# Check-bit count for SEC and SEC-DED codes

## Premises and statement

An embedded flash word is modelled as a row of $n=k+r$ binary cells that holds $k$ data bits. The $r$ additional bits are the check bits. The word of interest has $k=128$, and the derivations keep $k\ge 1$ general.

A pattern of the cells is an element of $\mathbb F_2^n$, the set of $n$-bit strings with bitwise addition modulo 2, written $\oplus$. The weight $w(x)$ is the number of ones in $x$, the parity $\pi(x)$ is $w(x)$ modulo 2, and the Hamming distance between $x$ and $y$ is $w(x\oplus y)$. A one in $x\oplus y$ requires a one in $x$ or in $y$, so $w(x\oplus y)\le w(x)+w(y)$. This is the triangle inequality for the distance.

An encoder assigns to each of the $M=2^k$ data values its own codeword $c\in\mathbb F_2^n$. The set $C$ of codewords is the code, and the smallest distance between two different codewords is the minimum distance $d$. The encoder need not be linear, and the data bits need not appear unchanged among the stored bits: $r$ is defined as $n-k$. Three premises fix the problem.

1. Any of the $2^k$ data values may be stored.
2. A read returns $y=c\oplus e$. The error pattern $e$ may have its ones in any of the $n$ cells, check cells included, whatever values those cells hold.
3. The decoder is a fixed function of $y$ and has no other information. It returns a data value or raises an error flag.

A code is *single-error-correcting* (SEC) if some decoder returns the stored data whenever $w(e)\le 1$. It is *single-error-correcting and double-error-detecting* (SEC-DED) if some decoder does this and also raises the flag whenever $w(e)=2$. Nothing is demanded for $w(e)\ge 3$.

The result to be derived is that the condition

$$2^r\ge k+r+1 \tag{1}$$

is necessary and sufficient for the existence of a SEC code with $k$ data bits and $r$ check bits, and that the condition

$$2^{r-1}\ge k+r \tag{2}$$

is necessary and sufficient for the existence of a SEC-DED code. In each condition $r$ counts all the check bits of the code concerned.

### The requirements as distances

Both derivations start from a restatement of the decoder requirements in terms of $d$.

If two codewords are at distance 1 or 2, some word lies within distance 1 of both, and a SEC decoder would have to return two different data values for it. If instead $d\ge 3$, the triangle inequality forbids such a word. The rule "return the data of the codeword within distance 1, and raise the flag if there is none" is then well defined and corrects every single error.

A SEC-DED code is in particular a SEC code, so it has $d\ge3$. Suppose two of its codewords $c$ and $c'$ are at distance 3. Flipping in $c$ one of the three bits in which they differ gives a word that is both a single error on $c$ and a double error on $c'$. The decoder would have to correct it and to flag it, which is a contradiction. If instead $d\ge4$, a word at distance 2 from the stored codeword is at distance at least $d-2\ge2$ from every other codeword, and the rule just given flags it. Hence

$$\text{SEC}\iff d\ge 3,\qquad \text{SEC-DED}\iff d\ge 4. \tag{3}$$

## First derivation: packing balls in the space of words

### The bound for single-error correction

Define the ball around a codeword $c$ as the set of words within distance 1 of $c$. It contains $c$ itself and the $n$ words obtained by one flip, so it has $n+1$ members. For $d\ge3$ the $2^k$ balls are disjoint, and all of them lie in a space of $2^n$ words. Therefore

$$2^k\,(n+1)\le 2^n. \tag{4}$$

Dividing by $2^k$ and inserting $n=k+r$ gives (1) as a necessary condition. The balls cover the fraction

$$\phi=\frac{n+1}{2^r} \tag{5}$$

of the space. A code with $\phi=1$ is called perfect.

### The bound for double-error detection

The step from $d\ge3$ to $d\ge4$ rests on an equivalence: a code of $2^k$ words with length $n$ and $d\ge4$ exists precisely when a code of $2^k$ words with length $n-1$ and $d\ge3$ exists.

For one direction, take the code with $d\ge4$ and delete the last bit of every codeword. Each distance falls by at most one. The shortened strings are therefore still distinct, there are still $2^k$ of them, and their minimum distance is at least 3.

For the other direction, take the code of length $n-1$ with $d\ge3$ and append to each codeword $c$ the bit $\pi(c)$. Every new codeword has even weight. If two words $x$ and $y$ have ones in $\nu$ common positions, then

$$w(x\oplus y)=w(x)+w(y)-2\nu,$$

so the distance between two words of even weight is even. Appending a bit cannot reduce a distance, and an even number that is at least 3 is at least 4. This proves the equivalence.

Applying (4) to the code of length $n-1$ gives

$$2^k\,n\le 2^{n-1}, \tag{6}$$

and division by $2^k$ gives (2) as a necessary condition.

### Reaching the bound by doubling

The volume count shows that the balls cannot fit when (1) fails. To show that they can be placed when (1) holds, we build perfect codes recursively.

Suppose $C_r$ is a code of length $m=2^r-1$ with $2^{m-r}$ words and $d\ge3$. For $r=2$ the code $C_2=\{000,111\}$ has these properties. Form the set

$$C_{r+1}=\bigl\{\,\bigl(x,\;x\oplus v,\;\pi(x)\bigr)\;:\;x\in\mathbb F_2^m,\ v\in C_r\,\bigr\}. \tag{7}$$

Its words have length $2m+1=2^{r+1}-1$. The first block of a word determines $x$, and the second then determines $v$, so different pairs $(x,v)$ give different words. Their number is

$$2^m\cdot2^{m-r}=2^{(2m+1)-(r+1)},$$

which corresponds to $r+1$ check bits.

To find the minimum distance, take two different pairs $(x,v)$ and $(x',v')$, and put $a=x\oplus x'$ and $b=v\oplus v'$. Parity is additive modulo 2, so the distance between the two words is

$$D=w(a)+w(a\oplus b)+\pi(a).$$

There are three cases.

- If $b\ne0$, the triangle inequality gives $w(a)+w(a\oplus b)\ge w(b)$, and $w(b)\ge3$ because $v$ and $v'$ are different words of $C_r$.
- If $b=0$ and $w(a)=1$, then $D=1+1+1=3$.
- If $b=0$ and $w(a)\ge2$, then $D\ge2w(a)\ge4$.

Thus $C_{r+1}$ has $d\ge3$. By induction there is, for every $r\ge2$, a perfect SEC code with $r$ check bits and

$$k_{\max}(r)=2^r-r-1 \tag{8}$$

data bits.

### Shortening to the required word length

Take any code with $2^k$ words, $k\ge2$, and sort its words by their last bit. One of the two classes has at least $2^{k-1}$ members. Keep $2^{k-1}$ words from that class and delete the last bit. The retained words agreed in that position, so their mutual distances are unchanged. Both $n$ and $k$ have fallen by one, $r$ is the same, and $d$ has not decreased.

Now let $k\ge1$ and $r$ satisfy (1). The inequality fails for $r=0$ and $r=1$, so $r\ge2$, and it states that $k\le k_{\max}(r)$. Shortening $C_r$ a total of $k_{\max}(r)-k$ times gives the required SEC code.

If $k$ and $r$ satisfy (2), write that condition as $2^{r-1}\ge k+(r-1)+1$. This is (1) for $r-1$ check bits, so a SEC code with $r-1$ check bits exists. Appending the parity bit turns it into a SEC-DED code with $r$ check bits. Both conditions are therefore sufficient, and the first derivation is complete.

## Second derivation: moments of the Walsh spectrum

The second method represents the code by its Fourier transform on $\mathbb F_2^n$. The minimum distance fixes the low moments of a non-negative spectrum, and the number of check bits fixes the height of one of its lines. Nothing from the first derivation is used.

### The spectrum of a code

For $u,x\in\mathbb F_2^n$ let $u\cdot x=\sum_i u_ix_i$ modulo 2. The Walsh functions $(-1)^{u\cdot x}$ obey

$$\sum_{u}(-1)^{u\cdot x}=\prod_{i=1}^n\bigl[1+(-1)^{x_i}\bigr]=2^n\,\delta_{x,0}. \tag{9}$$

Define the transform of the code and its normalised power spectrum by

$$F(u)=\sum_{c\in C}(-1)^{u\cdot c},\qquad P(u)=\frac{F(u)^2}{2^nM}.$$

Since $F$ is real, $P(u)\ge0$. Write $\langle f\rangle=\sum_uP(u)f(u)$. Expanding $F^2$ as a double sum over codewords and using (9) gives, for any word $e$,

$$\bigl\langle(-1)^{u\cdot e}\bigr\rangle=\frac{1}{2^nM}\sum_{c,c'}\sum_u(-1)^{u\cdot(c\oplus c'\oplus e)}=\frac{N(e)}{M}, \tag{10}$$

where $N(e)$ is the number of ordered pairs of codewords with $c\oplus c'=e$. For $e=0$ there are $M$ such pairs, so $\sum_uP(u)=1$. At the origin $F(0)=M$, and hence

$$P(0)=\frac{M}{2^n}=2^{-r}. \tag{11}$$

An upper bound on the line at $u=0$ is therefore a lower bound on the number of check bits.

### Three moments

Introduce the distance distribution

$$A_q=\frac1M\sum_{w(e)=q}N(e),$$

which is the mean number of codewords at distance $q$ from a codeword. By (3), a code is SEC precisely when $A_1=A_2=0$, and SEC-DED precisely when $A_1=A_2=A_3=0$.

As the spectral variable take

$$\lambda(u)=\sum_{i=1}^n(-1)^{u_i}=n-2w(u).$$

It lies between $-n$ and $n$, and it equals $n$ at $u=0$. If $\varepsilon_i$ is the word with a single one in position $i$, then $(-1)^{u_i}=(-1)^{u\cdot\varepsilon_i}$. A power $\lambda^p$ is thus a sum of Walsh functions, one for each ordered $p$-tuple of positions, and (10) supplies the average of each.

For $p=1$ every word of weight 1 occurs once. For $p=2$, the $n$ pairs with equal indices have $\varepsilon_i\oplus\varepsilon_i=0$, and each word of weight 2 arises from two ordered pairs.

For $p=3$, each word of weight 3 arises from six ordered triples, and a triple with a repeated index gives a word of weight 1. A given $\varepsilon_i$ arises once from the triple $(i,i,i)$ and $3(n-1)$ times from triples that contain $i$ once and another index twice, which makes $3n-2$ times in all. Therefore

$$\langle\lambda\rangle=A_1,\qquad\langle\lambda^2\rangle=n+2A_2,\qquad\langle\lambda^3\rangle=(3n-2)A_1+6A_3. \tag{12}$$

A code is consequently SEC precisely when $\langle\lambda\rangle=0$ and $\langle\lambda^2\rangle=n$. It is SEC-DED precisely when, in addition, $\langle\lambda^3\rangle=0$.

### The two bounds

Let $g(\lambda)$ be a polynomial that is non-negative for $-n\le\lambda\le n$. Every term of the sum $\langle g\rangle$ is then non-negative, so the sum is at least as large as its term at $u=0$. With (11),

$$\langle g\rangle\ge2^{-r}g(n). \tag{13}$$

For a SEC code two moments are known, so we choose the quadratic $g=(\lambda+t)^2$ with a real parameter $t$. Its average is $n+t^2$, and (13) becomes

$$2^r\ge\frac{(n+t)^2}{n+t^2}=n+1-\frac{n\,(t-1)^2}{n+t^2}. \tag{14}$$

The right side is largest at $t=1$. There it gives $2^r\ge n+1$, which is (1).

For a SEC-DED code the third moment is known as well. Because $\lambda+n\ge0$, the cubic $g=(\lambda+n)(\lambda+t)^2$ is admissible. Its average is

$$\langle g\rangle=\langle\lambda^3\rangle+(n+2t)\langle\lambda^2\rangle+(2nt+t^2)\langle\lambda\rangle+nt^2=n\,(n+2t+t^2),$$

and $g(n)=2n(n+t)^2$. The factor $n+2t+t^2=(t+1)^2+n-1$ is positive, since $n\ge d\ge4$. Hence

$$2^r\ge\frac{2(n+t)^2}{n+2t+t^2}=2n-\frac{2(n-1)\,t^2}{n+2t+t^2}. \tag{15}$$

The right side is largest at $t=0$. There it gives $2^r\ge2n$, which is (2).

### Codes with the required moments

To prove sufficiency we construct spectra with the moments found above. Let $H$ be a binary matrix with $r$ rows, rank $r$ and columns $h_1,\dots,h_n$, and let $C$ be the set of solutions of $Hx=0$ modulo 2. This linear code has $2^{n-r}=2^k$ words, and $H$ is called its parity-check matrix.

By (9), applied in $r$ dimensions, the expression $2^{-r}\sum_s(-1)^{s\cdot Hx}$, with $s$ running over $\mathbb F_2^r$, equals 1 on $C$ and 0 elsewhere. The transform of the code is thus

$$F(u)=2^{-r}\sum_s\sum_x(-1)^{(u\oplus H^{\mathsf T}s)\cdot x}=2^k\sum_s\delta_{u,H^{\mathsf T}s}.$$

Since $H$ has rank $r$, the $2^r$ words $H^{\mathsf T}s$ are distinct. The spectrum consists of $2^r$ lines, each of height $2^{-r}$, and on the line labelled $s$

$$\lambda=\sum_{i=1}^n(-1)^{s\cdot h_i}. \tag{16}$$

The average $\langle\cdot\rangle$ is now a uniform average over $s$. Using (9) once more, $\langle\lambda^p\rangle$ equals the number of ordered $p$-tuples of columns whose sum is zero.

Suppose (1) holds, so that $n\le2^r-1$. We can then choose $n$ distinct non-zero columns, and we include the $r$ unit vectors among them to secure the rank. No column is zero, so $\langle\lambda\rangle=0$. Two columns sum to zero precisely when their indices coincide, so $\langle\lambda^2\rangle=n$. By (12) the code is SEC.

Suppose (2) holds, so that $n\le2^{r-1}$. Flipping a fixed bit pairs the $r$-bit vectors of odd weight with those of even weight, so there are $2^{r-1}$ of each. Choose $n$ distinct columns of odd weight, again including the unit vectors. The first two moments are as before. Complementing all the bits of $s$ now reverses the sign of every term in (16), so the distribution of $\lambda$ is symmetric about zero and $\langle\lambda^3\rangle=0$. By (12) the code is SEC-DED. This completes the second derivation.

### Encoder and decoder

Placing the unit vectors last gives $H=(Q\mid I_r)$, with $I_r$ the identity matrix. A data vector $z$ is then stored unchanged, followed by the check bits $Qz$. On reading, the decoder forms the syndrome $Hy=He$, which is the sum of the columns at the flipped cells. It accepts the word if the syndrome is zero, flips cell $i$ if the syndrome equals $h_i$, and raises the flag otherwise. With distinct odd-weight columns, a double error has a non-zero syndrome of even weight. Such a syndrome matches no column and is flagged.

## The 128-bit flash word

### Smallest numbers of check bits

Let $r_{\rm S}$ and $r_{\rm D}$ be the smallest values of $r$ that satisfy (1) and (2). The capacity (8) grows by $2^r-1$ when $r$ increases by one, so every larger $r$ satisfies the respective condition too. Since (2) is (1) with $r$ replaced by $r-1$,

$$r_{\rm D}=r_{\rm S}+1.$$

For $k=2^\ell$ with $\ell\ge2$, the choice $r=\ell$ violates (1). The choice $r=\ell+1$ satisfies it, because $2^\ell\ge\ell+2$. Thus $r_{\rm S}=\ell+1$ and $r_{\rm D}=\ell+2$.

The whole-number counts $r_{\rm S}$ and $r_{\rm D}$ are compared in the figure with the real values of $r$ that turn (1) and (2) into equalities, as functions of $k$ on a logarithmic axis. The two staircases are one bit apart, and each meets its smooth curve at the right end of every step, where the SEC code is perfect. The flash word, with $k=128$, lies just beyond the steps that end at $k_{\max}(7)=120$.

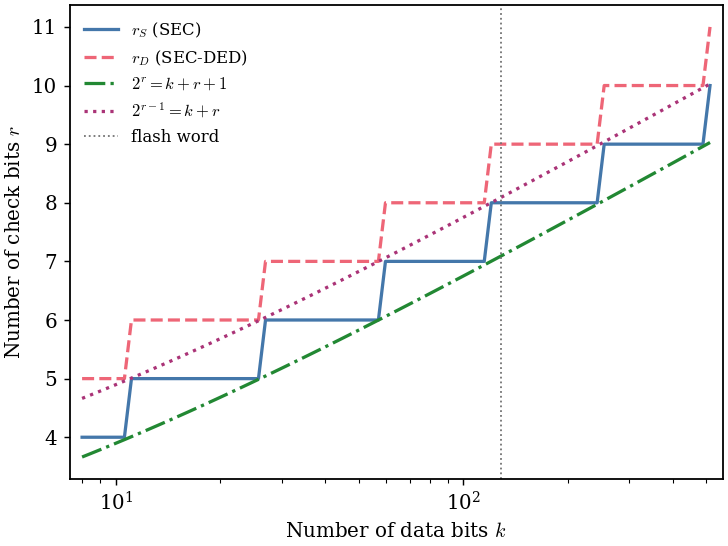

For 64 data bits the counts are 7 and 8. For the 128-bit word, seven check bits fail, since $2^7=128$ is less than $k+7+1=136$. Eight suffice, since $2^8=256$ exceeds $k+8+1=137$. The flash word therefore needs **8 check bits for SEC and 9 for SEC-DED**, and it occupies 136 or 137 cells.

The last column of the table gives the total cost when the flash word is divided into separately encoded SEC-DED segments of $k$ data bits each.

| Data bits $k$ | $r_{\rm S}$ | $r_{\rm D}$ | Overhead $r_{\rm D}/k$ (%) | Check bits per 128 data bits |
|---|---|---|---|---|
| 16 | 5 | 6 | 37.5 | 48 |
| 32 | 6 | 7 | 21.9 | 28 |
| 64 | 7 | 8 | 12.5 | 16 |
| 128 | 8 | 9 | 7.0 | 9 |

### The two constructions

In the first construction, six doublings of $C_2$ give the perfect code $C_8$, with length 255 and 247 data bits. Shortening it 119 times leaves a SEC code for the flash word, and the parity bit makes that code SEC-DED.

For the second construction, label the cells by integers $j$ with binary digits $j_0,\dots,j_7$, where $j_0$ is the least significant. For SEC, take as columns the digit vectors of $j=1,\dots,136$. For SEC-DED, add the label $j=0$ and give every column a ninth entry $1\oplus\pi(j)$, which makes its weight odd. Both matrices contain all the unit vectors.

Both spectra follow from one sum over the labels, taken for $\sigma\in\mathbb F_2^8$. The largest label is $2^7+2^3$. Splitting the range into the block $j<2^7$, the next $2^3$ labels and the last label gives

$$L(\sigma)=\sum_{j=0}^{2^7+2^3}(-1)^{\sigma\cdot j}=2^7\Delta_7+(-1)^{\sigma_7}\bigl[2^3\Delta_3+(-1)^{\sigma_3}\bigr], \tag{17}$$

where $\Delta_a$ is 1 if $\sigma_0=\dots=\sigma_{a-1}=0$ and is 0 otherwise. The values of $L$ are distributed as follows.

| $L$ | 137 | 119 | $\pm9$ | $\pm7$ | $\pm1$ |
|---|---|---|---|---|---|
| Number of $\sigma$ (for each sign) | 1 | 1 | 7 | 8 | 112 |

For the SEC-DED matrix, (16) reads $\lambda=(-1)^{s_8}L(\sigma)$ with $\sigma_a=s_a\oplus s_8$. The odd moments vanish, and the table gives $\langle\lambda^2\rangle=137$, equal to the length of the code, as required.

For the SEC matrix the label $j=0$ is absent, so $\lambda=L(s)-1$. The table gives $\langle\lambda\rangle=0$, $\langle\lambda^2\rangle=136$ and $\langle\lambda^3\rangle=16218$. By (12), $A_3=2703$, which is the number of unordered triples of columns that sum to zero.

A direct count confirms this value. Such a triple contains either none or two of the nine labels with $j_7=1$, and any two of its members fix the third. Hence $A_3=\tfrac13\binom{2^7-1}{2}+\binom92$.

Each triple contains three pairs of cells whose double error has the syndrome of the remaining cell, and the decoder turns such an error into a wrong codeword. This SEC code therefore returns wrong data for $3A_3=8109$ of its $\binom n2=9180$ double errors, or 88.3 %. With the ninth check bit, every double error is flagged.

## What each route assumes

### Premises common to both

Both routes rest on premises 1 to 3, through the count $M=2^k$ and the equivalence (3). Neither assigns probabilities to errors or assumes that cells fail independently. Conditions (1) and (2) concern a guarantee for every error pattern of the stated weights.

The necessity of the bounds depends on these premises, as the code $\{00,11\}$ shows. It has $k=r=1$ and violates (1), yet it corrects a single error under each of three altered premises:

- If the check cell cannot fail, the decoder reads that cell.
- If the position of the suspect cell is known, the decoder reads the other cell.
- If a cell can change from 1 to 0 but not from 0 to 1, the decoder returns 1 whenever either cell reads 1.

The counts 8 and 9 are thus established as minima for a flash word in which any cell may flip in either direction and the decoder is not told where.

### The packing route

The first route treats the words as a finite metric space. Its SEC bound needs the disjointness of the balls and the fact that each has $n+1$ members. It places no algebraic condition on the code, so the bound covers nonlinear codes.

Its SEC-DED bound is derived from the SEC bound, by deleting a bit. The converse step uses the binary alphabet, through the fact that words of even weight lie at even distances. The relation $r_{\rm D}=r_{\rm S}+1$ appears here as a transformation between codes, before either number is known.

The existence proof uses addition of words in (7), but it does not need $C_r$ to be closed under addition. Shortening uses the pigeonhole principle. The outcome is a set of codewords, to which the data values may be assigned in any one-to-one manner.

### The spectral route

The second route treats the words as a group under $\oplus$. It needs the orthogonality relation (9), the positivity of $P$ and, for the cubic, the inequality $\lambda\ge-n$. The group structure belongs to the space of words and is not demanded of the code, so (14) and (15) also cover nonlinear codes. The minimum distance enters through the moments (12), and the SEC-DED bound is obtained without the SEC bound.

Linearity is introduced in the existence proof, as a choice. The linear codes so constructed reach bounds that hold for all codes. Requiring a linear encoder that stores the data bits unchanged therefore costs no additional check bit for either SEC or SEC-DED.

### What the inequalities discard

Each route turns an identity into an inequality by dropping non-negative terms. The packing route drops the words that lie in no ball, and the spectral route drops the lines with $u\ne0$. For a SEC code, $\langle(\lambda+1)^2\rangle=n+1$, and the line at the origin contributes $(n+1)^2/2^r$ to this average. Subtracting that contribution and using (5) gives

$$1-\phi=\frac{1}{n+1}\sum_{u\ne0}P(u)\,\bigl[\lambda(u)+1\bigr]^2. \tag{18}$$

The uncovered fraction of the space thus equals the discarded share of the spectral average. A SEC code is perfect precisely when all its spectral lines other than the one at the origin lie at $\lambda=-1$. For the SEC code of the 128-bit flash word, both sides of (18) equal 0.465, corresponding to 119 of the 256 syndromes that are produced neither by an error-free read nor by a single error.